# The thermal Hartree–Fock functional and the Stoner criterion at finite temperature

## 1. Premises

Electrons occupy a finite set of orthonormal spin orbitals, labelled $p,q,r,s$, with fermion operators $c_p$ and Hamiltonian

$$\hat H=\sum_{pq}h_{pq}\,c_p^\dagger c_q+\frac12\sum_{pqrs}v_{pqrs}\,c_p^\dagger c_q^\dagger c_s c_r .$$

The matrix $h$ is Hermitian, and $v_{pqrs}=v_{qpsr}=v_{rspq}^*$. The system exchanges energy and electrons with a reservoir at temperature $T>0$ and chemical potential $\mu$. We write $\beta=1/k_BT$ and $f(x)=1/(e^{\beta x}+1)$. The symbol $\operatorname{tr}$ is the trace over many-electron states, and $\operatorname{Tr}$ is the trace over one-electron states. With $\hat N$ the number operator, the equilibrium state and the grand potential are

$$\rho_{\rm eq}=\frac{e^{-\beta(\hat H-\mu\hat N)}}{Z},\qquad Z=\operatorname{tr}e^{-\beta(\hat H-\mu\hat N)},\qquad \Omega=-k_BT\ln Z .$$

## 2. The variational principle

For any density operator $\rho$, define

$$\Omega[\rho]=\operatorname{tr}\rho(\hat H-\mu\hat N)+k_BT\operatorname{tr}\rho\ln\rho .$$

> **Predict.** Express $\hat H-\mu\hat N$ through $\ln\rho_{\rm eq}$. What sign does $\Omega[\rho]-\Omega$ have?

Since $\hat H-\mu\hat N=\Omega-k_BT\ln\rho_{\rm eq}$,

$$\Omega[\rho]-\Omega=k_BT\operatorname{tr}\rho(\ln\rho-\ln\rho_{\rm eq}).$$

Let $\rho$ have eigenvalues $P_A$ and eigenvectors $|A\rangle$, and let $\rho_{\rm eq}$ have eigenvalues $Q_B>0$ and eigenvectors $|B\rangle$. The overlaps $|\langle A|B\rangle|^2$ sum to one over either index. The inequality $\ln x\ge 1-1/x$ then gives

$$\sum_{AB}|\langle A|B\rangle|^2P_A\ln\frac{P_A}{Q_B}\ \ge\ \sum_{AB}|\langle A|B\rangle|^2(P_A-Q_B)=0,$$

with $0\ln0=0$. The left side is the trace above, so

$$\Omega\le\Omega[\rho].\tag{1}$$

Every trial state therefore supplies an upper bound.

## 3. Quasi-free trial states

We restrict the trial states to the quasi-free states that commute with $\hat N$,

$$\rho\propto\exp\Big(-\sum_{pq}K_{pq}\,c_p^\dagger c_q\Big),$$

where $K$ is a Hermitian matrix. In the eigenmodes $\eta_a$ of $K$, with eigenvalues $\kappa_a$, the exponent is $-\sum_a\kappa_a\eta_a^\dagger\eta_a$. The state factorises: mode $a$ is occupied with probability $f_a=1/(e^{\kappa_a}+1)$, independently of the others.

Define the one-particle density matrix by $\gamma_{pq}=\langle c_q^\dagger c_p\rangle$. It is diagonal in these modes, so $\gamma=(e^K+1)^{-1}$. This relation can be inverted. Each Hermitian $\gamma$ with eigenvalues between 0 and 1 thus labels one trial state, and the end points 0 and 1 are included by continuity.

> **Predict.** How do the entropy and the two-body averages of independent modes depend on $\gamma$?

The logarithm of a product of probabilities is a sum, so each mode contributes separately:

$$\operatorname{tr}\rho\ln\rho=\sum_a g(f_a)=\operatorname{Tr}g(\gamma),\qquad g(x)=x\ln x+(1-x)\ln(1-x).$$

Because $\rho$ is diagonal in the occupation numbers, a two-body average vanishes unless the two modes that are emptied are filled again. There are two ways to match them, and anticommutation gives them opposite signs:

$$\langle\eta_a^\dagger\eta_b^\dagger\eta_{b'}\eta_{a'}\rangle=f_af_b(\delta_{aa'}\delta_{bb'}-\delta_{ab'}\delta_{ba'}).$$

Transforming back to the original orbitals gives Wick's formula,

$$\langle c_p^\dagger c_q^\dagger c_sc_r\rangle=\gamma_{rp}\gamma_{sq}-\gamma_{sp}\gamma_{rq}.\tag{2}$$

The mean energy is therefore

$$E_{\rm HF}[\gamma]=\operatorname{Tr}h\gamma+E_{\rm int}[\gamma],\qquad E_{\rm int}=\frac12\sum_{pqrs}(v_{pqrs}-v_{pqsr})\,\gamma_{rp}\gamma_{sq}.$$

With $\langle\hat N\rangle=\operatorname{Tr}\gamma$, inequality (1) becomes the bound by the **thermal Hartree–Fock functional**:

$$\boxed{\Omega\le\Omega_{\rm HF}[\gamma]=E_{\rm HF}[\gamma]-\mu\operatorname{Tr}\gamma+k_BT\operatorname{Tr}\big[\gamma\ln\gamma+(1-\gamma)\ln(1-\gamma)\big]}\tag{3}$$

## 4. Stationary points

> **Predict.** Can the best $\gamma$ at $T>0$ have an eigenvalue equal to 0 or 1?

It cannot. The functional is continuous on a closed, bounded set, so it has a minimum. Suppose that $\gamma$ has an eigenvalue 0 or 1, and replace it by $(1-\lambda)\gamma+\lambda/2$ with small $\lambda>0$. The entropy term changes by a positive multiple of $\lambda\ln\lambda$, and all other changes are of order $\lambda$. The negative logarithm dominates as $\lambda\to0$, so the functional decreases. The minimum therefore lies in the interior, where the first variation vanishes.

The two factors of $\gamma$ in $E_{\rm int}$ contribute equally to that variation, which cancels the factor $1/2$:

$$\delta E_{\rm HF}=\operatorname{Tr}(h_{\rm HF}\,\delta\gamma),\qquad (h_{\rm HF})_{pr}=h_{pr}+\sum_{qs}(v_{pqrs}-v_{pqsr})\gamma_{sq}.$$

First-order perturbation theory for the eigenvalues gives $\delta\operatorname{Tr}g(\gamma)=\operatorname{Tr}[g'(\gamma)\,\delta\gamma]$, with $g'(x)=\ln[x/(1-x)]$. Since $\delta\gamma$ is an arbitrary Hermitian matrix,

$$h_{\rm HF}-\mu+k_BT\ln\frac{\gamma}{1-\gamma}=0,$$

or

$$\boxed{\gamma=f\big(h_{\rm HF}[\gamma]-\mu\big)}\tag{4}$$

> **Predict.** Is the stationary value of (3) the grand potential of free fermions with Hamiltonian $h_{\rm HF}$?

It differs by a double-counting term. Because $E_{\rm int}$ is quadratic, $\operatorname{Tr}h_{\rm HF}\gamma=E_{\rm HF}+E_{\rm int}$. Applying the identity $xf(x)+k_BT\,g(f(x))=-k_BT\ln(1+e^{-\beta x})$ to each level gives

$$\Omega_{\rm HF}=-k_BT\operatorname{Tr}\ln\big(1+e^{-\beta(h_{\rm HF}-\mu)}\big)-E_{\rm int}.\tag{5}$$

## 5. The Hubbard paramagnet

Take $M$ sites $i$ with one orbital each, a real symmetric hopping matrix $\tau$ and an on-site repulsion $U>0$:

$$\hat H=\sum_{ij\sigma}\tau_{ij}\,c_{i\sigma}^\dagger c_{j\sigma}+U\sum_i\hat n_{i\uparrow}\hat n_{i\downarrow}.$$

We assume that the sites are equivalent: any site can be mapped onto any other by a permutation that leaves $\tau$ unchanged. Let $\varepsilon_a$ and $\varphi_a(i)$ be the eigenvalues and real orthonormal eigenvectors of $\tau$. The density of states **per spin and per site** is

$$N(\varepsilon)=\frac1M\sum_a\delta(\varepsilon-\varepsilon_a).$$

Write the $2\times2$ spin block of $\gamma$ on site $i$ as $n_i+\mathbf m_i\cdot\boldsymbol\sigma$, where $\boldsymbol\sigma$ denotes the Pauli matrices. Then $n_i$ is the occupation per spin, and $m_i^z=\langle\hat n_{i\uparrow}-\hat n_{i\downarrow}\rangle/2$.

> **Predict.** At fixed $n_i$, does a local moment raise or lower the interaction energy?

By (2), $\langle\hat n_{i\uparrow}\hat n_{i\downarrow}\rangle$ is the determinant of the spin block, so a moment lowers the energy:

$$E_{\rm int}=U\sum_i\big(n_i^2-|\mathbf m_i|^2\big),\qquad (h_{\rm HF})_{ij}=\tau_{ij}+U\delta_{ij}\,(n_i-\mathbf m_i\cdot\boldsymbol\sigma).\tag{6}$$

The paramagnet is the solution with $\mathbf m_i=0$ and $n_i=n$. Its orbitals are the $\varphi_a$, and its occupations are $f_a=f(\varepsilon_a-\mu^*)$ with $\mu^*=\mu-Un$. Equivalence of the sites makes all diagonal elements of a function of $\tau$ equal, so (4) reduces to

$$n=\int N(\varepsilon)\,f(\varepsilon+Un-\mu)\,d\varepsilon .$$

The right side lies between 0 and 1 and decreases with $n$. There is thus one solution for each $T$ and $\mu$. Call its density matrix $\gamma_0$.

## 6. The second variation

We call the paramagnet unstable if a small change $\gamma=\gamma_0+D$ lowers $\Omega_{\rm HF}$ in second order. The first-order terms cancel by (4), and the terms linear in $\gamma$ have no second-order part. That leaves the entropy and $E_{\rm int}$.

> **Predict.** $D$ need not commute with $\gamma_0$. What replaces the second derivative $g''$?

A difference quotient replaces it. Put $G=g'(\gamma)$ and vary the identity $[\gamma,G]=0$. In the eigenbasis of $\gamma_0$ this gives

$$\delta G_{ab}=\frac{g'(f_a)-g'(f_b)}{f_a-f_b}\,D_{ab},$$

where the quotient becomes $g''(f_a)$ for equal occupations. The second-order part of $\operatorname{Tr}g(\gamma)$ is $\tfrac12\operatorname{Tr}(D\,\delta G)$. Since $k_BT\,g'(f_a)=\mu^*-\varepsilon_a$, the entropy term contributes $\tfrac12\sum|D_{ab}|^2/L_{ab}$, summed over levels and spin indices, with

$$L_{ab}=\frac{f_a-f_b}{\varepsilon_b-\varepsilon_a},\qquad L_{ab}=-f'(\varepsilon_a-\mu^*)\ \text{ if }\varepsilon_a=\varepsilon_b.\tag{7}$$

Because $-f'=\beta f(1-f)$, the mean value theorem gives $0<L_{ab}\le\beta/4$.

Now split $D=Y+\sum_\alpha X^\alpha\sigma_\alpha$ into a charge part and three spin parts, each a Hermitian matrix in site space. The unit matrix and the Pauli matrices are orthogonal under the spin trace, which supplies a factor 2. Adding the second-order part of (6) gives

$$\delta^2\Omega_{\rm HF}=\Big[\sum_{ab}\frac{|Y_{ab}|^2}{L_{ab}}+U\sum_iY_{ii}^2\Big]+\sum_\alpha\Big[\sum_{ab}\frac{|X^\alpha_{ab}|^2}{L_{ab}}-U\sum_i(X^\alpha_{ii})^2\Big].$$

Here $\delta^2\Omega_{\rm HF}$ is the second-order change itself, $ab$ refers to the level basis, and $ii$ refers to the site basis. The charge bracket is positive for any nonzero $Y$. The three spin brackets have the same form, so it suffices to study one matrix $X$, with moments $m_i=X_{ii}$.

> **Predict.** Many matrices $X$ give the same moments. Which of them costs least?

We minimise the positive quadratic form $\sum|X_{ab}|^2/L_{ab}$ under the linear constraints $m_i=\sum_{ab}\varphi_a(i)X_{ab}\varphi_b(i)$. With Lagrange multipliers $2w_i$, the minimum is at

$$X_{ab}=L_{ab}W_{ab},\qquad W_{ab}=\sum_j\varphi_a(j)\,w_j\,\varphi_b(j).$$

The constraints become $m=\chi w$, with the susceptibility matrix

$$\chi_{ij}=\sum_{ab}L_{ab}\,\varphi_a(i)\varphi_b(i)\varphi_a(j)\varphi_b(j).\tag{8}$$

The minimum cost is $\sum L_{ab}W_{ab}^2=w^{\mathsf T}\chi w$. Since $\sum W_{ab}^2=\sum w_j^2$, the bounds on $L_{ab}$ show that the eigenvalues of $\chi$ are positive and at most $\beta/4$. In particular $\chi$ can be inverted, and

$$\delta^2\Omega_{\rm HF}=m^{\mathsf T}(\chi^{-1}-U)\,m.\tag{9}$$

Let $\chi_{\max}$ be the largest eigenvalue. The paramagnet is a local minimum if $U\chi_{\max}<1$ and is unstable if $U\chi_{\max}>1$. It is therefore a local minimum whenever $k_BT>U/4$.

## 7. The Stoner criterion

> **Predict.** Which terms of (8) survive when all sites carry the same moment?

Sum (8) over $j$. Orthonormality sets $a=b$ and leaves $\sum_aL_{aa}\varphi_a(i)^2$. This is a diagonal element of a function of $\tau$, so it equals its average over the sites. The uniform vector is thus an eigenvector of $\chi$, with eigenvalue $\chi_u=M^{-1}\sum_aL_{aa}$. The threshold $U\chi_u=1$ is the **finite-temperature Stoner criterion**:

$$\boxed{U\int N(\varepsilon)\left(-\frac{\partial f(\varepsilon-\mu^*)}{\partial\varepsilon}\right)d\varepsilon=1}\tag{10}$$

When the left side exceeds one, the paramagnet is unstable against a uniform magnetisation. The premises are $T>0$, equivalent sites, an on-site repulsion and the trial states of Section 3. Since $\chi_u\le\chi_{\max}$, exceeding the Stoner threshold is sufficient for instability. Whether another pattern becomes unstable first has to be decided from (9).

## 8. Stretched H₂ as a two-site model

Represent the molecule by two fixed atoms with one orthonormal orbital each, zero on-site energy and hopping $\tau_{12}=-t$, where $t>0$. Stretching is modelled by lowering $t$ at fixed $U$. The bonding and antibonding orbitals are $(1,\pm1)/\sqrt2$, with energies $\mp t$.

Choose $\mu=U/2$. Because $f(-t)+f(t)=1$, the paramagnet has $n=1/2$ and $\mu^*=0$, and it holds two electrons on average.

> **Predict.** Do parallel or antiparallel moments appear first on cooling?

The two diagonal elements $L_{aa}$ are equal, and (8) gives $\chi_{11}=\chi_{22}=(L_{aa}+L_{ab})/2$ and $\chi_{12}=(L_{aa}-L_{ab})/2$, where $a\ne b$. The uniform pattern $(1,1)$ and the staggered pattern $(1,-1)$ have the eigenvalues

$$\chi_u=\frac{\beta}{4\cosh^2(\beta t/2)},\qquad \chi_s=\frac{\tanh(\beta t/2)}{2t}.$$

Their ratio is $\chi_s/\chi_u=\sinh(\beta t)/(\beta t)>1$, so antiparallel moments appear first. On cooling, $\chi_s$ rises monotonically towards $1/2t$. For $U>2t$ the paramagnet is therefore unstable below

$$k_BT_s=\frac{t}{2\operatorname{artanh}(2t/U)}.\tag{11}$$

With $x=\beta t/2$, the Stoner criterion (10) reads $x/\cosh^2x=2t/U$. The left side vanishes at both ends of the range $0<x<\infty$ and has one maximum, at $2x\tanh x=1$. For $U/t$ above 4.47 there are consequently two roots, and the uniform mode is unstable between the corresponding temperatures.

### The staggered solution

Put $n_i=1/2$, $m_1^z=-m_2^z=m$ and $\Delta=Um$. By (6), with the upper signs for spin up,

$$h_{\rm HF}-\mu=\begin{pmatrix}\mp\Delta&-t\\-t&\pm\Delta\end{pmatrix}.$$

The eigenvalues are $\xi$ and $-\xi$, with $\xi=\sqrt{t^2+\Delta^2}$. Equation (4) becomes $\gamma=\tfrac12-(h_{\rm HF}-\mu)\tanh(\beta\xi/2)/2\xi$. Its diagonal elements require, for $m\ne0$,

$$\frac{U\tanh(\beta\xi/2)}{2\xi}=1.\tag{12}$$

The left side equals $U\chi_s$ at $\xi=t$ and falls monotonically to zero. A solution with $m\neq0$ therefore exists if and only if $U\chi_s>1$. With $E_{\rm int}=U/2-2\Delta^2/U$, equation (5) gives

$$\Omega_{\rm HF}=-4k_BT\ln\Big(2\cosh\frac{\beta\xi}{2}\Big)-\frac U2+\frac{2\Delta^2}{U}.\tag{13}$$

Setting $\Delta=0$ and $\xi=t$ gives the value for the paramagnet.

### The full grand potential

The two sites have 16 many-electron states:

- The empty state has energy 0, and the four-electron state has energy $2U$.
- One electron has energy $\pm t$, and three electrons have energy $U\pm t$. Each of these levels is a spin doublet.
- Two electrons form a triplet at energy 0 and an odd ionic singlet at $U$. The covalent singlet at 0 and the even ionic singlet at $U$ are coupled by $-2t$, which gives $U/2\pm R$ with $R=\sqrt{U^2/4+4t^2}$.

Subtracting $U/2$ per electron and adding the Boltzmann factors yields

$$Z=3+3e^{\beta U}+e^{\beta U/2}\big(8\cosh\beta t+2\cosh\beta R\big).\tag{14}$$

> **Predict.** Does the two-site model itself have a phase transition at $T_s$?

It does not. The sum (14) is positive and analytic for $T>0$, so $\Omega$ is analytic too. Moreover, $\rho_{\rm eq}$ commutes with all global spin rotations, so its mean moments vanish. The temperature $T_s$ marks a change in the minimisation over quasi-free states.

## 9. Numerical illustration

Take the assumed model parameters $t$ = 1 eV and $U$ = 8 eV. All the following values belong to this model.

Equation (11) gives $k_BT_s$ = 1.96 eV. The Stoner criterion (10) is met at $k_BT$ = 0.319 eV and at $k_BT$ = 1.86 eV, both below $k_BT_s$.

On cooling, the staggered curve $U\chi_s$ crosses the threshold of one first and keeps rising towards $U/2t$, while the uniform curve $U\chi_u$ passes through a maximum and exceeds one only between the two Stoner temperatures. Both are plotted against $k_BT$ for the two-site paramagnet at $t$ = 1 eV, $U$ = 8 eV and $\mu=U/2$.

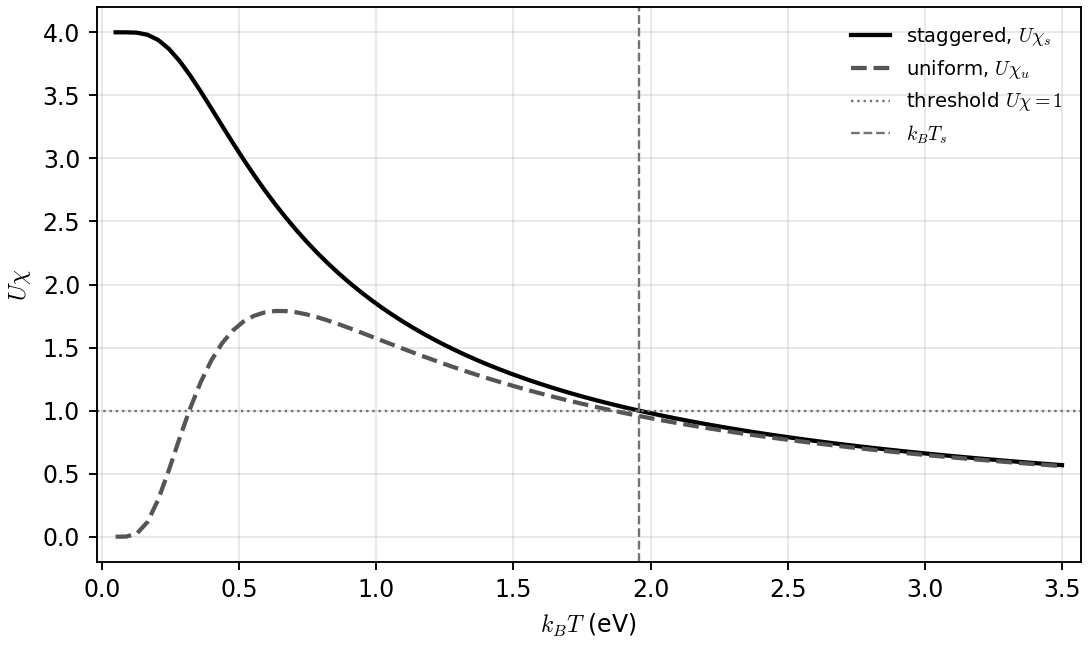

> **Predict.** At $k_BT$ = 0.25 eV the temperature lies below the Stoner interval. Is the paramagnet stable there?

In the table, $m$ follows from (12), the two Hartree–Fock values from (13), and $\Omega$ from (14).

| $k_BT$ (eV) | $U\chi_u$ | $U\chi_s$ | $m$ | $\Omega_{\rm HF}$, paramagnet (eV) | $\Omega_{\rm HF}$, staggered (eV) | $\Omega$ (eV) |
|---|---|---|---|---|---|---|
| 3 | 0.648 | 0.661 | 0 | -12.48 | no solution | -13.69 |
| 1 | 1.57 | 1.85 | 0.462 | -7.25 | -8.33 | -9.57 |
| 0.25 | 0.565 | 3.86 | 0.484 | -6.02 | -8.25 | -8.57 |

Every Hartree–Fock value lies above $\Omega$, as (3) requires. In the first row the paramagnet is a local minimum. In the second it is unstable against both patterns. In the third it is stable against a uniform moment but unstable against a staggered one, and the staggered solution reduces the excess of the bound over $\Omega$ from 2.55 eV to 0.316 eV.